Two decomposition paths of triethylgallium and the slope of their Arrhenius plot

PROBLEM

Dilute triethylgallium vapour decomposes in a series of runs, each at one uniform and constant temperature T. The model has two parallel, irreversible, first-order steps and no other gain or loss of triethylgallium:

1, elimination: Ga(C₂H₅)₃ → HGa(C₂H₅)₂ + C₂H₄
2, homolysis: Ga(C₂H₅)₃ → Ga(C₂H₅)₂ + C₂H₅

Each rate constant has the Arrhenius form kᵢ = Aᵢ exp(−Eᵢ/(RT)), where Aᵢ > 0 and Eᵢ do not depend on temperature. The parameters are assumed, so all numerical results are those of the model:

A₁ = 10¹¹ s⁻¹, E₁ = 150 kJ/mol
A₂ = 10¹⁵ s⁻¹, E₂ = 200 kJ/mol

The runs are made at 600 K, 650 K and 700 K. R is the molar gas constant, and ln is the natural logarithm.

(a) Find the total rate constant k, the homolysis share w₂ and the apparent activation energy Eₐ at the three temperatures.
(b) Find dEₐ/dT at 650 K and the sense in which the plot of ln k against 1/T bends.
(c) A straight line is drawn through the points at 600 K and 700 K. Which energy does it give, and by what factor does it miss k at 650 K?
(d) The tangent at 600 K is extended to 700 K. What are its prefactor and its error there?
(e) At which temperature does Eₐ rise fastest?

SOLUTION, AS COMMENTS ON THE PHRASES THAT CARRY IT

“The rate constants add.”
Both steps draw on the same concentration n, so dn/dt = −k₁n − k₂n = −kn with k = k₁ + k₂. In a run at constant T the amount lost through step i up to time t is ∫kᵢn dt, and the whole loss is ∫kn dt. The constants leave the integrals, and the ratio is

wᵢ = kᵢ/k, with w₁ + w₂ = 1.

The share is the same at every time in the run. It is a ratio of rate constants at the temperature of the run, not a ratio of prefactors.

“The apparent activation energy.”
The name stands for a slope:

Eₐ = −R d ln k/d(1/T) = RT² d ln k/dT.

The second form follows from d(1/T) = −dT/T². This definition does not require k itself to have Arrhenius form. The logarithm is taken of the number k/(1 s⁻¹); another unit of time shifts ln k by a constant and leaves the slope unchanged.

“The mean is weighted by the rates.”
Write x = 1/T. Each channel obeys dkᵢ/dx = −(Eᵢ/R)kᵢ. Summing over the channels and dividing by k gives

d ln k/dx = (1/k) Σ dkᵢ/dx = −(1/R) Σ (kᵢ/k)Eᵢ,

and therefore

Eₐ = Σ wᵢEᵢ.

The weights come from the division by k that the derivative of a logarithm brings. For two channels, Eₐ = E₁ + w₂ΔE with ΔE = E₂ − E₁ = 50 kJ/mol.

Answer to (a):

At 600 K: k₁ = 0.00874 s⁻¹, k₂ = 0.00388 s⁻¹, k = 0.0126 s⁻¹, w₂ = 0.307, Eₐ = 165.4 kJ/mol.
At 650 K: k₁ = 0.0883 s⁻¹, k₂ = 0.0847 s⁻¹, k = 0.173 s⁻¹, w₂ = 0.490, Eₐ = 174.5 kJ/mol.
At 700 K: k₁ = 0.641 s⁻¹, k₂ = 1.19 s⁻¹, k = 1.83 s⁻¹, w₂ = 0.650, Eₐ = 182.5 kJ/mol.

The plain average (E₁ + E₂)/2 equals Eₐ where w₂ = 1/2, that is, where k₁ = k₂. Setting the two Arrhenius expressions equal puts this crossing at

T× = ΔE/(R ln(A₂/A₁)) = 652.9 K.

Eₐ, the apparent activation energy, is plotted against the temperature T of the run, with A₁ = 10¹¹ s⁻¹, A₂ = 10¹⁵ s⁻¹, E₁ = 150 kJ/mol and E₂ = 200 kJ/mol held fixed. It rises from near E₁ on the cold side to near E₂ on the hot side and passes halfway between them at T×.

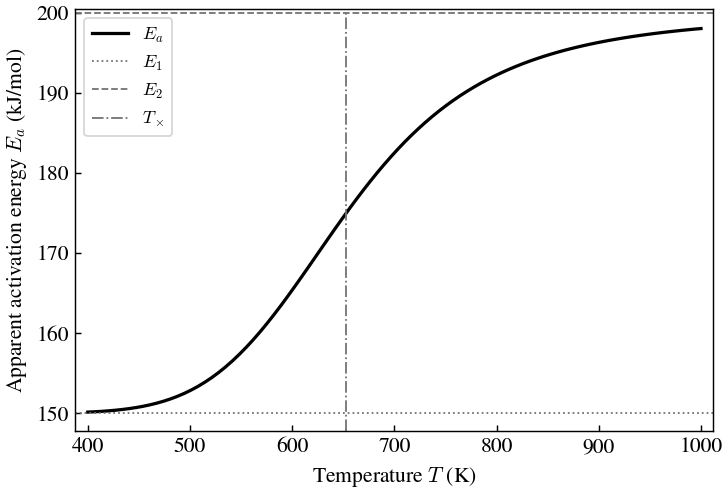

“The energies are constant, yet their mean changes.”
The weights carry the change. Since ln wᵢ = ln kᵢ − ln k,

dwᵢ/dx = wᵢ(d ln kᵢ/dx − d ln k/dx) = −wᵢ(Eᵢ − Eₐ)/R.

A channel whose energy lies above the mean gains share on heating, and one below the mean loses share. The same line shows what a plot of a share measures: −R d ln wᵢ/dx = Eᵢ − Eₐ, not Eᵢ. For the homolysis share at 650 K this slope corresponds to 25.5 kJ/mol, although E₂ is 200 kJ/mol.

“The variance appears.”
Differentiate the mean at constant Eᵢ:

dEₐ/dx = Σ Eᵢ dwᵢ/dx = −(1/R) Σ wᵢEᵢ(Eᵢ − Eₐ).

The sum Σ wᵢ(Eᵢ − Eₐ) is Eₐ − Eₐ = 0. Subtracting Eₐ times this zero turns the factor Eᵢ into Eᵢ − Eₐ:

dEₐ/dx = −(1/R) Σ wᵢ(Eᵢ − Eₐ)² = −Var(E)/R.

With dx/dT = −1/T² the two minus signs cancel:

dEₐ/dT = Var(E)/(RT²).

The variance is taken over the channels with weights wᵢ. It does not describe an experimental scatter or a thermal spread within one channel.

For two channels the deviations from the mean are −w₂ΔE and w₁ΔE, so

Var(E) = w₁w₂²ΔE² + w₂w₁²ΔE² = w₁w₂ΔE².

At 650 K this is 625 (kJ/mol)². The units of the derivative are (J/mol)² divided by J/(mol K) · K², which leaves J/(mol K). The first answer to (b) is

dEₐ/dT = 178 J/(mol K).

“The plot bends upward.”
The second derivative of the plotted curve is

d² ln k/dx² = −(1/R) dEₐ/dx = Var(E)/R² ≥ 0.

The curve is convex. At 650 K the second derivative is 9.04 × 10⁶ K², which completes (b). The slope −Eₐ/R is steeper on the hot side, at small 1/T, and flatter on the cold side.

Equality needs Var(E) = 0. All channels have positive weight, so this happens if and only if all Eᵢ are equal. Then k = (ΣAᵢ) exp(−E/(RT)), and the plot is a straight line. With at least two different energies it is strictly convex at every finite T > 0. The premises behind this sign are positive, temperature-independent prefactors, temperature-independent energies and rate constants that add.

“A line through two points gives the activation energy.”
It gives an average. Let T_c and T_h be the colder and the hotter temperature. Integrating d ln k/dx = −Eₐ/R between them yields

E_line = R ln[k(T_h)/k(T_c)]/(1/T_c − 1/T_h) = average of Eₐ over 1/T.

The average runs uniformly in 1/T, not in T. For the points at 600 K and 700 K,

E_line = 173.8 kJ/mol.

This value belongs to neither end point. Eₐ rises steadily with T, so it takes the value E_line at one temperature between them. To find it, set w₂ = (E_line − E₁)/ΔE and solve w₂/w₁ = (A₂/A₁) exp(−ΔE/(RT)) for T. The result is 646.4 K.

A chord of a strictly convex curve lies above the curve between its ends. The line therefore overestimates k there. At 650 K it gives 0.184 s⁻¹ in place of 0.173 s⁻¹, a factor of 1.064. This answers (c).

“The intercept is the prefactor.”
For a tangent, the intercept at 1/T = 0 defines ln A_app = ln k + Eₐ/(RT). To express it through the channels, use ln k = ln kᵢ − ln wᵢ, which holds for each i, and average it with the weights wᵢ:

ln k = Σ wᵢ ln Aᵢ − Eₐ/(RT) − Σ wᵢ ln wᵢ.

Hence

ln A_app = Σ wᵢ ln Aᵢ − Σ wᵢ ln wᵢ,

where all prefactors are measured in the same unit. For two channels,

A_app = A₁(A₂/A₁)^(w₂) · w₁^(−w₁) · w₂^(−w₂).

The last two factors are missing if the prefactors are merely averaged geometrically. At w₁ = w₂ = 1/2 their product is 2, as it must be: there k is twice either channel's rate constant.

The tangent at 600 K has A_app = 3.14 × 10¹² s⁻¹; the one at 700 K has 7.61 × 10¹³ s⁻¹. The two parameters of the tangent move together. Differentiating ln A_app = ln k + Eₐ/(RT) with respect to T, the terms ±Eₐ/(RT²) cancel, and d ln A_app/dT = (dEₐ/dT)/(RT) remains. A larger apparent energy thus comes with a larger apparent prefactor, though no Aᵢ has changed.

“The fitted law is extended to another temperature.”
A tangent of a strictly convex curve lies below it everywhere except at the point of contact. Extension to either side therefore underestimates k. From 600 K to 700 K,

k_tan = k(600 K) exp[(Eₐ/R)(1/(600 K) − 1/(700 K))] = 1.44 s⁻¹,

with Eₐ taken at 600 K. The model's rate constant at 700 K is 1.83 s⁻¹, larger by a factor of 1.27. This completes (d).

“The energy changes fastest where the channels are equal.”
The variance w₁w₂ΔE² is largest at w₁ = w₂, but dEₐ/dT also contains 1/T². Its maximum needs

d ln(w₁w₂/T²)/dT = (w₁ − w₂)ΔE/(RT²) − 2/T = 0,

because dw₂/dT = −dw₁/dT = w₁w₂ΔE/(RT²). The condition is

w₁ − w₂ = 2RT/ΔE.

On heating, the left side falls from 1, its limit at T → 0, while the right side rises from 0 without bound. They meet once, and the derivative changes there from positive to negative, so the point is the maximum. The right side is positive, hence w₁ > w₂: the maximum lies below T×.

With y = ΔE/(RT) the condition becomes tanh[(y − ln(A₂/A₁))/2] = 2/y. Its root is y = 9.632, which gives the answer to (e):

T = ΔE/(Ry) = 624.4 K, with w₂ = 0.396 and dEₐ/dT = 185 J/(mol K).